Molecular virial theorem and its Kohn-Sham form

Conventions and claim

I use Hartree atomic units, with energies in hartree and lengths in bohr. N nonrelativistic electrons at positions rᵢ move among clamped point nuclei of charges Zₖ at positions Rₖ. The Hamiltonian is Ĥ = T̂ + V̂, with

T̂ = −½ Σᵢ ∇ᵢ²,
V̂ = −Σᵢ Σₖ Zₖ/|rᵢ − Rₖ| + Σ(i<j) 1/|rᵢ − rⱼ| + Σ(k<l) ZₖZₗ/|Rₖ − Rₗ|.

The Born-Oppenheimer energy E is the lowest eigenvalue, nuclear repulsion included. I take the normalised state Ψ to be bound, nondegenerate apart from spin, and differentiable in the nuclear positions. T and V are the expectation values of T̂ and V̂, so E = T + V.

I write D = Σₖ Rₖ·∇ₖ, where ∇ₖ acts on the position of nucleus k. For a diatomic, E is a function of the bond length R, which is homogeneous of degree one in the nuclear positions, so DE = R dE/dR. The first claim is

T = −E − DE,  V = 2E + DE.  (1)

For the Kohn-Sham form I take orthonormal occupied spin orbitals φⱼ with density n and kinetic energy Ts, and minimise

Ts + Vne + U + Vnn + Exc[n].  (2)

Here Vne = ∫ n v d³r with v(r) = −Σₖ Zₖ/|r − Rₖ|, U = ½ ∬ n(r)n(r′)/|r − r′| d³r d³r′, and Vnn is the nuclear repulsion. The constrained-search Exc[n] is the least kinetic plus electron repulsion energy of antisymmetric states with density n, minus U, minus the least kinetic energy of determinants with density n. With this choice the minimum of (2) is E, reached at the ground-state density. With Tc = T − Ts, the second claim is

Ts = −E − DE − Tc.  (3)

In each route I treat the Kohn-Sham problem separately, which also expresses Tc through Exc.

Route 1: scaling and the variational principle

For λ > 0 I define the normalised state

Ψ_λ(r₁, r₂, …) = λ^(3N/2) Ψ(λr₁, λr₂, …)

and move the nuclei to Rₖ/λ. In the energy integral I substitute rᵢ′ = λrᵢ. Each Laplacian gives a factor λ². Each inverse distance gives a factor λ, as in 1/|rᵢ − Rₖ/λ| = λ/|rᵢ′ − Rₖ|. The trial energy at the scaled geometry is therefore

W(λ) = λ²T + λV.

By the variational principle, g(λ) = W(λ) − E(R₁/λ, R₂/λ, …) is nonnegative. Since g(1) = 0, the point λ = 1 is a minimum and g′(1) = 0. The chain rule gives dE(R₁/λ, R₂/λ, …)/dλ = −DE there, so

2·T + V + DE = 0.  (4)

Eliminating V or T with E = T + V gives (1).

For the Kohn-Sham problem I scale the minimising orbitals to λ^(3/2) φⱼ(λr). They stay orthonormal, and their density is n_λ(r) = λ³n(λr). With the nuclei at Rₖ/λ, expression (2) becomes

W(λ) = λ²Ts + λ(Vne + U + Vnn) + Exc[n_λ].

This again lies at or above the minimum for the scaled geometry and touches it at λ = 1. Writing X for dExc[n_λ]/dλ at λ = 1, I get

2Ts + Vne + U + Vnn + X + DE = 0.

Substituting Vne + U + Vnn = E − Ts − Exc gives

Ts = −E − DE − Θ,  Θ = X − Exc[n].  (5)

Equation (5) also holds for a model Exc, with E the minimum of that model. For the constrained-search functional, E is the energy in (1). Subtracting (5) from (1) then gives Θ = T − Ts = Tc, which is (3).

Scaling multiplies the kinetic energy of every determinant by λ², so it maps the minimising determinant of n onto that of n_λ. The Fock exchange energy Ex of this determinant is a Coulomb integral, so Ex[n_λ] = λEx[n], and exchange drops out of Θ. With Ec = Exc − Ex,

Tc = dEc[n_λ]/dλ − Ec[n] at λ = 1.

Route 2: a commutator and the forces on the nuclei

I introduce Ĝ = Σᵢ rᵢ·∇ᵢ. For each Cartesian coordinate x, the product rule gives ∂²(x ∂f) − x ∂(∂²f) = 2∂²f, so [T̂, Ĝ] = 2·T̂. Because V̂ is multiplicative, [V̂, Ĝ] = −Σᵢ rᵢ·∇ᵢV̂.

In an eigenstate, with vanishing surface terms, Ĥ can act to the left or to the right, and ⟨[Ĥ, Ĝ]⟩ = (E − E)⟨Ĝ⟩ = 0. Hence

2·T = ⟨Σᵢ rᵢ·∇ᵢV̂⟩.  (6)

V̂ is homogeneous of degree −1 in the electronic and nuclear coordinates together. Euler's theorem gives

Σᵢ rᵢ·∇ᵢV̂ + DV̂ = −V̂.  (7)

Next I apply D to E = ⟨Ψ|Ĥ|Ψ⟩. The terms containing derivatives of Ψ add up to E D⟨Ψ|Ψ⟩ = 0, which leaves the Hellmann-Feynman relation

DE = ⟨DV̂⟩.  (8)

Averaging (7) and inserting (6) and (8) gives 2·T + DE = −V. This is (4), and (1) follows.

For the Kohn-Sham problem I start from the orbital equations

(−½∇² + vs)φⱼ = εⱼφⱼ,  vs = v + vH + vxc,

with vH(r) = ∫ n(r′)/|r − r′| d³r′ and vxc = δExc/δn. The same commutator, applied to each orbital and summed, gives

2Ts = ∫ n r·∇(v + vH + vxc) d³r.  (9)

In the Hartree term I symmetrise in r and r′ and use (r·∇ + r′·∇′)|r − r′|⁻¹ = −|r − r′|⁻¹. The result is

∫ n r·∇vH d³r = −U.

For the nuclear term, Euler's theorem gives r·∇v + Dv = −v and DVnn = −Vnn. When I apply D to (2), the changes of the orbitals contribute Σⱼ εⱼ D⟨φⱼ|φⱼ⟩ = 0, so DE = ∫ n Dv d³r − Vnn. Therefore

∫ n r·∇v d³r = −Vne − Vnn − DE.

Equation (9) now reads 2Ts = −(Vne + U + Vnn) − DE + ∫ n r·∇vxc d³r. Replacing the bracket by E − Ts − Exc, I obtain

Ts = −E − DE − Θ,  Θ = −Exc − ∫ n r·∇vxc d³r.  (10)

For the constrained-search functional, comparison with (1) gives Θ = Tc and hence (3).

The two expressions for Θ agree. At λ = 1, ∂n_λ/∂λ = 3n + r·∇n = ∇·(r n), so integration by parts gives X = ∫ vxc ∇·(r n) d³r = −∫ n r·∇vxc d³r.

What each route assumes

Both routes use clamped point nuclei, a kinetic operator of degree −2 in length, a potential of degree −1, and a differentiable energy surface.

Route 1 needs a minimum and does not use the Schrödinger equation. It holds within any trial family that is closed under scaling, meaning that a scaled member belongs to the family at the scaled geometry. E is then the minimum within the family. The Kohn-Sham part needs Exc[n_λ] to be differentiable in λ, and no potential vxc enters.

Route 2 needs an eigenstate and vanishing surface terms, and does not use a minimum. It therefore also proves (1) for a bound excited state that is nondegenerate and differentiable in the nuclear positions. The Kohn-Sham part needs a multiplicative vxc and orbitals that solve the orbital equations.

Neither route used the sign of Tc. If the Kohn-Sham determinant is the ground state in vs, then Ψ is a trial state of the same density, and Ts + ∫ n vs d³r ≤ T + ∫ n vs d³r. Thus Tc ≥ 0, and (3) gives Ts ≤ −E at a stationary geometry.

H₂⁺ separates the two sets of premises

With ra and rb the distances from the two protons, I take

χa = (ζ³/π)^(1/2) exp(−ζra),  χb likewise,  ψ = (χa + χb)/√(2(1 + S)).

In terms of w = ζR, integration in prolate spheroidal coordinates gives

S = ⟨χa|χb⟩ = (1 + w + w²/3) exp(−w),
Jaa = ⟨χa|1/rb|χa⟩/ζ = [1 − (1 + w) exp(−2w)]/w,
Kab = ⟨χa|1/ra|χb⟩/ζ = (1 + w) exp(−w).

Using T̂χa = (ζ/ra − ζ²/2)χa, I find T = ζ²t(w) and V = ζu(w), where

t = (1 − S + 2Kab)/[2(1 + S)],  u = 1/w − (1 + Jaa + 2Kab)/(1 + S).

For E(ζ, R) = ζ²t + ζu, the derivatives are R ∂E/∂R = w(ζ²t′ + ζu′) and ζ ∂E/∂ζ = 2ζ²t + ζu + w(ζ²t′ + ζu′). Hence

2·T + V + R ∂E/∂R = ζ ∂E/∂ζ.  (11)

Scaling maps (ζ, R) to (λζ, R/λ). The family with ζ fixed at 1 is not closed under this map, and the right side of (11) is its violation of (4). The family with free ζ is closed. At its optimum ∂E/∂ζ = 0, so the total slope dE/dR equals ∂E/∂R, and (4) holds.

The plot below shows T, −E − R ∂E/∂R and −E against ζ for a stretched bond of R = 3 bohr. By (11) the first two differ by ζ ∂E/∂ζ, so they miss each other at the fixed exponent ζ = 1 and cross at the optimum ζ = 1.095, where −E is largest. The gap that remains there between −E and T is the term R dE/dR = 0.0897 hartree in (1).

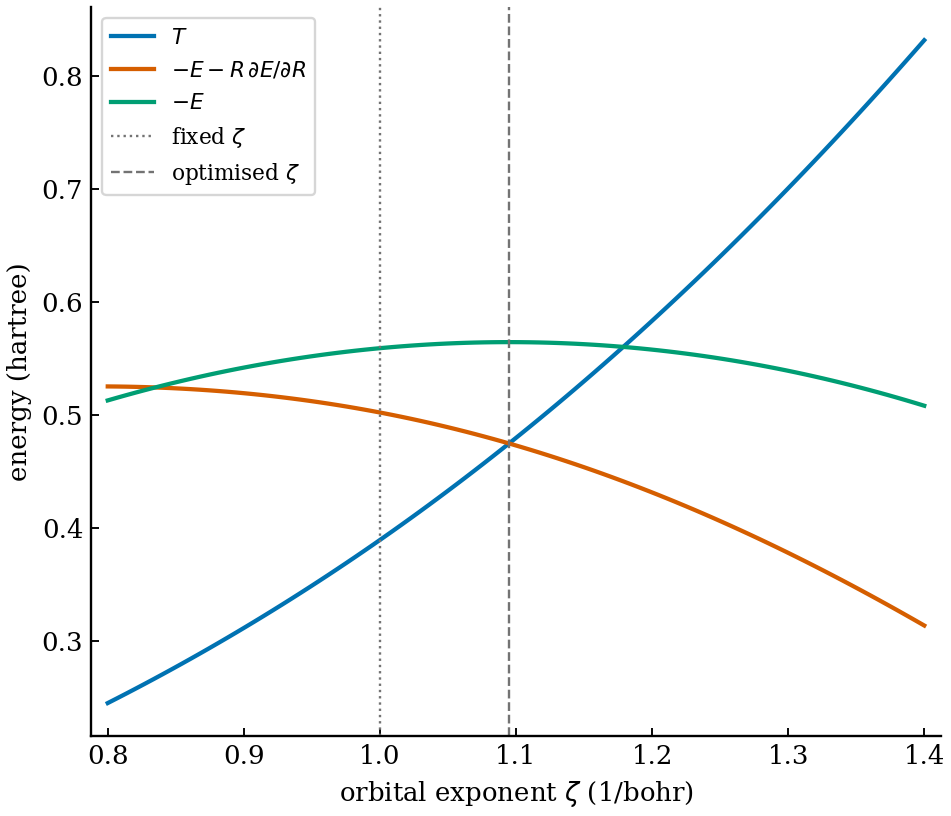

I evaluate both curves at their own minima and at R = 3 bohr. The slopes of the optimised curve are central differences with ζ reoptimised at each point.

case | ζ | R | E | T | −E − R dE/dR | V | 2E + R dE/dR
fixed, minimum | 1 | 2.493 | -0.5648 | 0.3827 | 0.5648 | -0.9475 | -1.1297
fixed, stretched | 1 | 3.000 | -0.5591 | 0.3892 | 0.5021 | -0.9483 | -1.0612
optimised, minimum | 1.238 | 2.003 | -0.5865 | 0.5865 | 0.5865 | -1.1730 | -1.1730
optimised, stretched | 1.095 | 3.000 | -0.5644 | 0.4747 | 0.4747 | -1.0392 | -1.0392

At infinite separation t = ½ and u = −1, so ζ = 1 is optimal and E = −½. At a minimum with binding energy B = −½ − E, equation (1) requires T − ½ = B and V + 1 = −2B. The optimised curve obeys this with B = 0.0865 hartree. The fixed exponent gives T − ½ = −0.117 hartree and V + 1 = 0.0525 hartree, so it binds with both signs opposite to those required. Its violation in (11) is −0.182 hartree.

To test the premises of Route 2, I put the protons at ±R/2 on the axis. By symmetry,

⟨∂V̂/∂R⟩ = ⟨cos θa/ra²⟩ − 1/R²,

where θa is the angle at proton a between the electron and proton b. At the optimised minimum, quadrature gives −0.0863 hartree/bohr, although dE/dR = 0. Thus (8) fails. From (7) and (4), 2·T − ⟨r·∇V̂⟩ = R⟨∂V̂/∂R⟩ = −0.173 hartree there, so (6) fails too. The two errors cancel in (4), which Route 1 guarantees for this function.

For one electron every state is a determinant, so the constrained-search functional has Exc = −U and Tc = 0. The table is then also a test of (3). To test (5) with nonzero Θ, I take the model

Exc = −U + Ec,  Ec = −κ(∫ n² d³r)^(1/6),

with an assumed κ = 0.1 in atomic units. Since ∫ n_λ² d³r = λ³ ∫ n² d³r, this Ec scales as λ^(1/2), and Θ = −Ec/2. At R = 3 bohr, with ζ optimised for the model, I get Ts = 0.49304 hartree and −E − R dE/dR = 0.51990 hartree. The second exceeds the first by the model's Θ = 0.02686 hartree, as (5) requires.